# Residual space-charge blur of a nonuniform beam: a lost factor and its repair

## The beam and the conventions

My beam is a low-energy electron beam of 2 kV that leaves a lens and converges on a target plane at distance $L$. Its envelope is a cone of half-angle $a$, with $a\ll 1$. I write $s$ for the distance still to go to the target, so the local envelope radius is $R=as$, and I label each ray by $u=r/R$, with $0\le u\le 1$. Without space charge, a ray keeps its $u$ and runs straight to the axis at $s=0$.

The current density falls from the axis to the edge as

$$ j(r)\propto 1-b\,\frac{r^2}{R^2},\qquad 0\le b\le 1, $$

and in my setting $b=$ 0.3. The total current $I$ is fixed: when I compare profiles with different $b$, they all carry the same $I$.

The premises are these.

- The charge acts as a smooth, rotationally symmetric, steady distribution.
- The beam is slender, so I drop the axial flux in Gauss's law.
- All electrons have the same axial speed $v$, fixed by $mv^2/2=eV$, with $V$ the beam voltage. The motion is nonrelativistic and the magnetic self-force is left out.
- I keep the first order in the space-charge strength, so the force is evaluated on the unperturbed straight rays.

The strength is measured by the dimensionless number

$$ K=\frac{eI}{2\pi\varepsilon_0 m v^3}=\frac{I}{4\pi\varepsilon_0 V v}, $$

where the second form follows from $mv^2/2=eV$. Here $e>0$ is the elementary charge, and $I$ is the magnitude of the total current. A displacement $\delta$ counts as positive when it points outward, to the side from which the ray comes.

If the current inside radius $r$ is $I F(u)$, the charge per length inside is $IF/v$. The outward force on an electron is then $eIF/(2\pi\varepsilon_0 v r)$. Division by $m v^2$ turns the acceleration into a curvature along the axis:

$$ \frac{d^2\delta}{ds^2}=\frac{K F(u)}{r}=\frac{K F(u)}{u a s}. $$

At the lens, $s=L$, both $\delta$ and its slope vanish. The solution is

$$ \delta(s)=\frac{K F(u)}{u a}\left[L-s+s\ln\frac{s}{L}\right]. $$

Two derivatives of the bracket give $1/s$, and the bracket and its first derivative $\ln(s/L)$ are both zero at $s=L$. At the target $s\ln(s/L)\to 0$, so

$$ \delta(u)=\frac{KL}{a}\,\frac{F(u)}{u}. \tag{1} $$

The slope $\ln(s/L)$ diverges at the target while the displacement stays finite. I therefore refocus with the lens and leave the target plane where it is. A small change of lens strength turns each ray by an angle proportional to $u$, which adds $-cu$ to the displacement at the target. I drop the product of this change with $K$ as second order.

Everything that depends on the profile now sits in $F(u)$. That is where my first attempt failed.

## First attempt — WRONG, kept for the record

**This section contains an error, and its final formula is wrong.**

I wrote the density as the uniform-beam density times the shape factor:

$$ j(r)=\frac{I}{\pi R^2}\left(1-b\,\frac{r^2}{R^2}\right). \tag{W1} $$

Integration over a disc of radius $uR$ gave the enclosed fraction

$$ F_{\rm w}(u)=u^2-\frac{b}{2}u^4, $$

and equation (1) gave the displacement

$$ \delta_{\rm w}(u)=\frac{KL}{a}\left(u-\frac{b}{2}u^3\right). $$

The linear term can be removed by the lens. The cubic term has the coefficient $KLb/(2a)$ in magnitude. The best linear correction reduces the largest excursion of a cubic on $0\le u\le1$ to one quarter of its coefficient, which I prove below. So I arrived at

$$ \rho_{\rm w}=\frac{KLb}{8a}\qquad\textbf{(wrong)}. $$

For numbers I take an assumed current of 100 nA, an assumed length $L=$ 20 mm and an assumed half-angle $a=$ 0.005 rad. With the given voltage these yield $K=$ 1.69 × 10⁻⁸ and $KL/a=$ 67.8 nm. The wrong formula then predicts a blur radius of 2.54 nm.

## The symptom

The edge ray gives the error away. At $u=1$ an electron has the whole beam inside its radius. By Gauss's law the force on it depends on the total current and not on how that current is distributed within. With $I$ fixed, its displacement must therefore be

$$ \delta(1)=\frac{KL}{a} $$

for every $b$. My attempt gives instead

$$ \delta_{\rm w}(1)=\frac{KL}{a}\left(1-\frac b2\right). $$

In my setting that is 57.6 nm where Gauss's law demands 67.8 nm. The edge ray behaves as if part of the beam had disappeared.

Three other checks do not catch the slip.

1. **Dimensions.** $K$, $a$ and $b$ are pure numbers, so $KLb/(8a)$ is a length, as it should be.
2. **The uniform beam.** At $b=0$ the displacement is linear in $u$ and the blur after refocus vanishes. The wrong formula gives zero too.
3. **Small $b$.** The wrong and the mended blur agree to first order in $b$, as their difference below shows. The edge displacement, in contrast, is already off at first order in $b$.

So I test the edge ray before I trust the blur.

## The faulty line

The faulty line is (W1). Its integral over the full cross-section is

$$ \int_0^R j(r)\,2\pi r\,dr=\frac{I}{\pi R^2}\,\pi R^2\left(1-\frac b2\right)=I\left(1-\frac b2\right), $$

and not $I$. I had multiplied the density by a factor that is at most one, and had not raised the central density to make up for the loss. For $b=$ 0.3 the profile in (W1) carries 85 percent of the current that I had put into $K$. The symbol $I$ thus had two meanings in one calculation: the total current in $K$, and the central density times the cross-section in $j$.

The later steps of the attempt follow correctly from (W1). The repair is one normalisation, carried through to the end.

## The mended derivation

**Normalise.** Let $j_0$ be the density on the axis at a given $s$. The condition of fixed total current reads

$$ I=\int_0^R j_0\left(1-b\,\frac{r^2}{R^2}\right)2\pi r\,dr=\pi R^2 j_0\left(1-\frac b2\right), $$

so that

$$ j_0=\frac{I}{\pi R^2}\,\frac{2}{2-b}. $$

The central density rises with $b$, since the same current is gathered closer to the axis.

**Enclosed fraction.** Integration up to $r=uR$ and division by $I$ give

$$ F(u)=\frac{u^2-\tfrac b2u^4}{1-\tfrac b2}=\frac{u^2(2-bu^2)}{2-b}. $$

Now $F(1)=1$, as the definition of $I$ requires.

**Displacement.** Equation (1) becomes

$$ \delta(u)=\frac{KL}{a}\,\frac{2u-bu^3}{2-b}. \tag{2} $$

At the edge $\delta(1)=KL/a$ for every $b$, so the symptom is gone. The cubic part is $-Cu^3$ with

$$ C=\frac{KL}{a}\,\frac{b}{2-b}. $$

The minus sign says that outer rays are pushed out less than in proportion to their $u$.

**Best refocus.** The lens subtracts $cu$, and I am free to choose $c$. What remains is $-C(u^3-\kappa u)$, where $\kappa$ is fixed by

$$ C\kappa=\frac{KL}{a}\,\frac{2}{2-b}-c. $$

By rotational symmetry the rays of one $u$ land on a circle around the axis. The blur radius is thus the largest value of $|C(u^3-\kappa u)|$ on $0\le u\le 1$, and best refocus means the $\kappa$ that makes this largest value smallest.

Let $h(u)=u^3-\kappa u$ and let $M$ be the maximum of $|h|$ on the interval. In the combination

$$ h(1)-2h(\tfrac12)=(1-\kappa)-\left(\tfrac14-\kappa\right)=\tfrac34 $$

the unknown $\kappa$ cancels. The left side is at most $M+2M=3M$, and hence $M\ge\tfrac14$ whatever the lens does.

The choice $\kappa=\tfrac34$ reaches this bound. Then $h(u)=u^3-\tfrac34u$ has its one interior extremum at $u=\tfrac12$, with the value $-\tfrac14$, and it ends at $h(1)=+\tfrac14$. So $M=\tfrac14$, and the blur radius is $C/4$:

$$ \boxed{\;\rho=\frac{KLb}{4a(2-b)}\;} \tag{3} $$

The lens correction that achieves it is

$$ c=\frac{KL}{a}\,\frac{2-\tfrac34b}{2-b}=\frac{KL}{a}\,\frac{8-3b}{4(2-b)}. \tag{4} $$

**A check with two rays.** At best focus the ray $u=\tfrac12$ lands at $+\rho$ and the edge ray at $-\rho$:

$$ \delta(\tfrac12)-\tfrac12c=\rho,\qquad \delta(1)-c=-\rho. $$

Twice the first equation minus the second removes $c$ and gives

$$ \rho=\frac{2\delta(\tfrac12)-\delta(1)}{3}=\frac{KL}{3a}\left[4F(\tfrac12)-1\right]. $$

For this family of profiles, at given $KL/a$, the blur thus follows from one number, the fraction of the current inside half the beam radius. For a uniform beam that fraction is $\tfrac14$ and the blur vanishes. For my profile

$$ F(\tfrac12)=\frac{8-b}{16(2-b)}, $$

and the bracket becomes $3b/[4(2-b)]$, which returns (3). In my setting $F(\tfrac12)=$ 0.283, and the two-ray formula gives 2.99 nm.

## Size of the error in my setting

The ratio of the wrong blur to the mended one is

$$ \frac{\rho_{\rm w}}{\rho}=\frac{b/8}{b/[4(2-b)]}=1-\frac b2. $$

Relative to the correct value, the slip makes the blur too small by the fraction $b/2$. This fraction contains neither $V$ nor $I$, $L$ or $a$, so my assumed values do not affect it. For $b=$ 0.3 it is 15 percent. At $b=1$, where the density falls to zero at the edge, the slip would cost half the blur.

The absolute difference is

$$ \rho-\rho_{\rm w}=\frac{KL}{a}\,\frac{b^2}{8(2-b)}, $$

which is of second order in $b$, as claimed in the third check above. For the 2 kV beam with the assumed current, length and half-angle I get:

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Edge displacement before refocus (nm) | 57.6 | 67.8 |
| Cubic coefficient, magnitude (nm) | 10.2 | 12.0 |
| Lens correction $c$ (nm at the target) | 60.1 | 70.8 |
| Blur radius after best refocus (nm) | 2.54 | 2.99 |

The blur radius is underestimated by 0.448 nm.

The individual rays show how the mended blur arises. The last column is $\delta(u)-cu=C(\tfrac34u-u^3)$:

| $u$ | $\delta_{\rm w}$, wrong (nm) | $\delta$, mended (nm) | After best refocus (nm) |
|---|---|---|---|
| 1/4 | 16.8 | 19.7 | 2.06 |
| 1/2 | 32.6 | 38.4 | 2.99 |
| 3/4 | 46.5 | 54.8 | 1.68 |
| 1 | 57.6 | 67.8 | −2.99 |

The edge ray ends on the far side of the axis, and the ray at half radius on the near side, at equal distances.

## If the lens is set from the wrong formula

The slip also enters the lens correction. From $\delta_{\rm w}$ I would have computed

$$ c_{\rm w}=\frac{KL}{a}\left(1-\frac{3b}{8}\right)=\frac{KL}{a}\,\frac{8-3b}{8}, $$

which is smaller than (4) by the same factor $1-b/2$. Suppose I set the lens to this value and do not readjust it on the beam. The true displacement (2) then leaves

$$ \delta(u)-c_{\rm w}u=C\left(\frac{14-3b}{8}\,u-u^3\right). $$

Since $(14-3b)/8>1$ for $0\le b\le1$, this is positive for all $0<u\le1$. Its maximum lies at $u^2=(14-3b)/24$, which is inside the beam, and the blur radius is

$$ \rho_{\rm set}=C\,\frac{14-3b}{12}\sqrt{\frac{14-3b}{24}}. $$

In my setting this is 9.65 nm, or 3.23 times the blur at best focus. The slip thus has two sizes. With the lens adjusted on the beam, the predicted blur is 15 percent too low. With the lens set by calculation, a linear term remains that the cubic one cancels only in part, and the spot grows by the larger factor.

Setting the lens from the wrong formula is compared here with adjusting it on the beam: the blur radii $\rho_{\rm set}$, $\rho$ and $\rho_{\rm w}$ are plotted against $b$, with the beam held at 2 kV, 100 nA, $L=$ 20 mm and $a=$ 0.005 rad. The wrong prediction leaves the mended curve only gradually and falls to half of it at $b=1$. The blur with the miscalculated lens stands well above both from small $b$ onward.

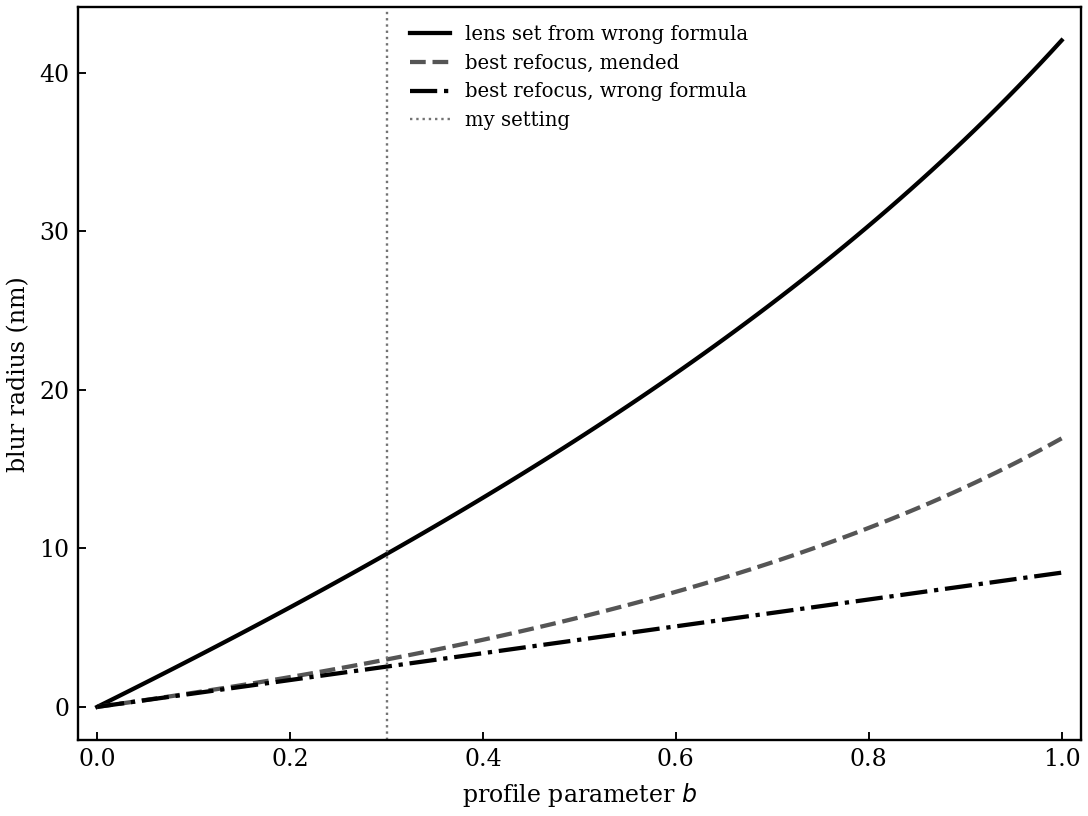

## The rule I keep

The wrong formula becomes right if its current is read as $I_{\rm c}=\pi R^2j_0$, the central density times the cross-section. With $I_{\rm c}=I/(1-b/2)$ the strength $K$ is raised by $2/(2-b)$, and

$$ \frac{2}{2-b}\,\frac{KLb}{8a}=\frac{KLb}{4a(2-b)}, $$

which is (3) again. I therefore write down which current $K$ contains before I insert a profile, and I check $F(1)=1$ before I integrate a trajectory.